# Exposure latitude from the image log slope: what moves it?

## Setting and premises

- Dense lines and spaces, half-pitch 45 nm, pitch $p$ = 90.0 nm at the wafer. Immersion exposure at vacuum wavelength $\lambda$ = 193 nm. The numerical aperture is an assumed NA = 1.35.
- Thin 1:1 mask: openings transmit amplitude 1, lines transmit 0. The lens is aberration-free and in focus, with uniform pupil transmission.
- Scalar imaging: the electric field is parallel to the lines, so beam amplitudes add as numbers.
- Dipole: two equal, mutually incoherent point poles at pupil coordinates $\pm\lambda/(2p)$ = ±1.07. The pupil coordinate is refractive index times the sine of the angle, with the same scale as NA.
- Threshold resist, positive tone: resist stays where $E\,I(x)<E_{th}$. Here $E$ is the dose and $I$ the relative image.
- A dark line is centred at $x=0$. Its width is CD $=w$, with edges at $x=\pm w/2$.

## The result to use

Edge condition: $E\,I(w/2)=E_{th}$. Take the logarithm and differentiate:

$$d\ln E+\frac{d\ln I}{dx}\,\frac{dw}{2}=0 .$$

Define the normalised image log slope at the right-hand edge,

$$\mathrm{NILS}=w\,\frac{d\ln I}{dx}\bigg|_{x=w/2}
\quad\Rightarrow\quad
\frac{d\ln w}{d\ln E}=-\frac{2}{\mathrm{NILS}} .$$

More dose gives a narrower line. For a CD tolerance $\pm\tau$, the total relative dose range to first order is

$$\mathrm{EL}=2\tau\,\frac{\mathrm{NILS}}{2}=\tau\,\mathrm{NILS}.$$

Take $\tau$ = 10 percent throughout, unless a tolerance in nm is stated.

**Sinusoidal image.** For $I\propto 1-C\cos(2\pi x/p)$,

$$\mathrm{NILS}(w)=\frac{2\pi w}{p}\,\frac{C\sin(\pi w/p)}{1-C\cos(\pi w/p)},\qquad \mathrm{NILS}(p/2)=\pi C .$$

**Contrast of the dipole image.** Each pole sends the zeroth order and one first order through the lens, at $\pm\lambda/(2p)$. The next orders lie at $\pm3\lambda/(2p)$ = ±3.22, outside the NA. The mask's Fourier amplitudes are $a_0=1/2$ and $a_1=-1/\pi$. Both poles give the same intensity, with

$$C=\frac{2|a_0a_1|}{a_0^2+a_1^2}=\frac{4\pi}{\pi^2+4}.$$

**Baseline.** $C$ = 0.906, NILS = 2.85, EL = 28.5 percent. Solving the edge condition at both CD limits without linearising gives a range of 28.9 percent of the nominal dose.

## Question

Change one condition at a time. Does the exposure latitude rise or fall, and by how much?

- **A.** Uniform stray light is added, an assumed $F$ = 5 percent of the mean image intensity.
- **B.** The opaque mask lines become phase-shifting: they transmit amplitude $-t$, with an assumed intensity transmission $t^2$ = 6 percent.
- **C.** The half-pitch shrinks to 40 nm, and the poles move to the new $\pm\lambda/(2p)$.
- **D.** Mask and pitch stay; a higher dose trims the line to 40 nm, which becomes the new target CD.
- **E.** Both poles move to the optical axis, in pursuit of a three-beam image.

In A, B and C the nominal dose is reset to keep the line at half-pitch.

## Reason first

**A: down, by about $F$.** Stray light leaves $dI/dx$ alone and raises the edge intensity by the factor $1+F$. The log slope is their quotient.

**B: up, with a ceiling.** The baseline beams are unequal: $|a_1/a_0|=2/\pi$. The phase-shifted light weakens the zeroth order and strengthens the first, so the beams start to equalise. Since $C\le1$, NILS at half-pitch cannot exceed $\pi$. The gain is therefore at most 10.4 percent.

**C: no change at a percentage tolerance.** The amplitudes of a 1:1 mask do not contain $p$. Two beams still pass, so $C$ and NILS stay. At a fixed tolerance in nm the latitude rises, because the slope per nm scales as $1/p$.

**D: two effects compete.** A smaller $w$ lowers the prefactor of NILS. The edge also moves into darker image, where division by a smaller $I$ raises the log slope. Near half-pitch,

$$\frac{d\ln\mathrm{NILS}}{d\ln w}\bigg|_{p/2}=1-\frac{\pi C}{2}.$$

This is negative for $C>2/\pi$, which holds here. Trimming the line therefore raises the latitude. The linear estimate is 4.70 percent.

**E: the image vanishes.** With on-axis light the first orders sit at $\pm\lambda/p$ = ±2.14, outside the NA. The zeroth order alone gives uniform intensity.

## Then calculate

**A.** The contrast becomes $C/(1+F)$, so
$$\mathrm{NILS}=\frac{\pi C}{1+F}.$$
Value: 2.71.

**B.** The amplitudes become $a_0=(1-t)/2$ and $a_1=-(1+t)/\pi$. With $r=|a_1/a_0|$,
$$r=\frac{2}{\pi}\,\frac{1+t}{1-t},\qquad C=\frac{2r}{1+r^2}=1-\frac{(1-r)^2}{1+r^2}.$$
Here $r$ = 1.05: the beams have passed equality slightly. The contrast is 0.9988 and NILS is 3.14. Equality, $r=1$, would need $t=(\pi-2)/(\pi+2)$, an intensity transmission of 4.93 percent.

**C.** The poles now sit at ±1.21, inside the NA; the next orders, at three times that, stay outside. NILS remains 2.85. For a fixed tolerance of ±4.50 nm, the relative tolerance is larger on the smaller line, and EL becomes 32.0 percent instead of 28.5 percent.

**D.** Insert $w$ = 40 nm and the old $p$ into $\mathrm{NILS}(w)$: the value is 2.96. The required dose follows from $E\propto1/I(w/2)$ and is 18.7 percent above the baseline dose.

The baseline latitude peaks at a line width near 33 nm, so trimming much further loses the gain again. The curves show $\mathrm{EL}=\tau\,\mathrm{NILS}(w)$ at the fixed pitch of 90.0 nm and $\tau$ = 10 percent, for the baseline mask, for the same mask with 5 percent stray light, and for phase-shifting lines with 6 percent intensity transmission. Stray light lowers the latitude at every width shown, while with the phase-shifting lines it keeps rising as the line is trimmed.

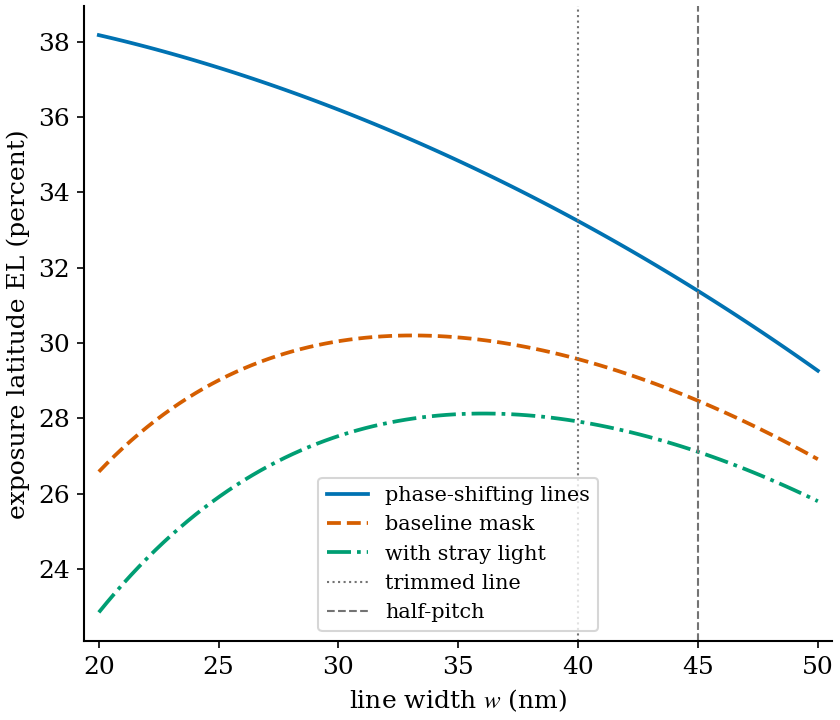

**E.** $dI/dx=0$ everywhere, so NILS = 0. The threshold resist clears everywhere or nowhere, and no line exists to which a latitude could belong.

| Change | Predicted change of EL | Calculated change of EL | NILS | EL (percent) |
|---|---|---|---|---|
| Baseline | – | – | 2.85 | 28.5 |
| A, stray light | about −5.00 % | −4.76 % | 2.71 | 27.1 |
| B, phase-shifting lines | up, at most 10.4 % | 10.2 % | 3.14 | 31.4 |
| C, smaller pitch | 0 | 0 | 2.85 | 28.5 |
| D, trimmed line | about 4.70 % | 3.88 % | 2.96 | 29.6 |
| E, poles on axis | no image | no image | 0 | – |

## Why E tempts

If both first orders do pass with on-axis coherent light, and the third orders do not, the amplitude is

$$A(x)=\frac12-\frac2\pi\cos\frac{2\pi x}{p}.$$

The second orders of a 1:1 mask are zero. At $x=p/4$, $A=1/2$ and $dA/dx=4/p$. With $I=A^2$,

$$\mathrm{NILS}=\frac p2\cdot\frac{2}{A}\frac{dA}{dx}=8 .$$

This exceeds the two-beam ceiling $\pi$. It requires $p\ge\lambda/\mathrm{NA}$ = 143 nm, and the pitch here is 90.0 nm. The dipole gives up log slope relative to the three-beam image and in return resolves this pitch.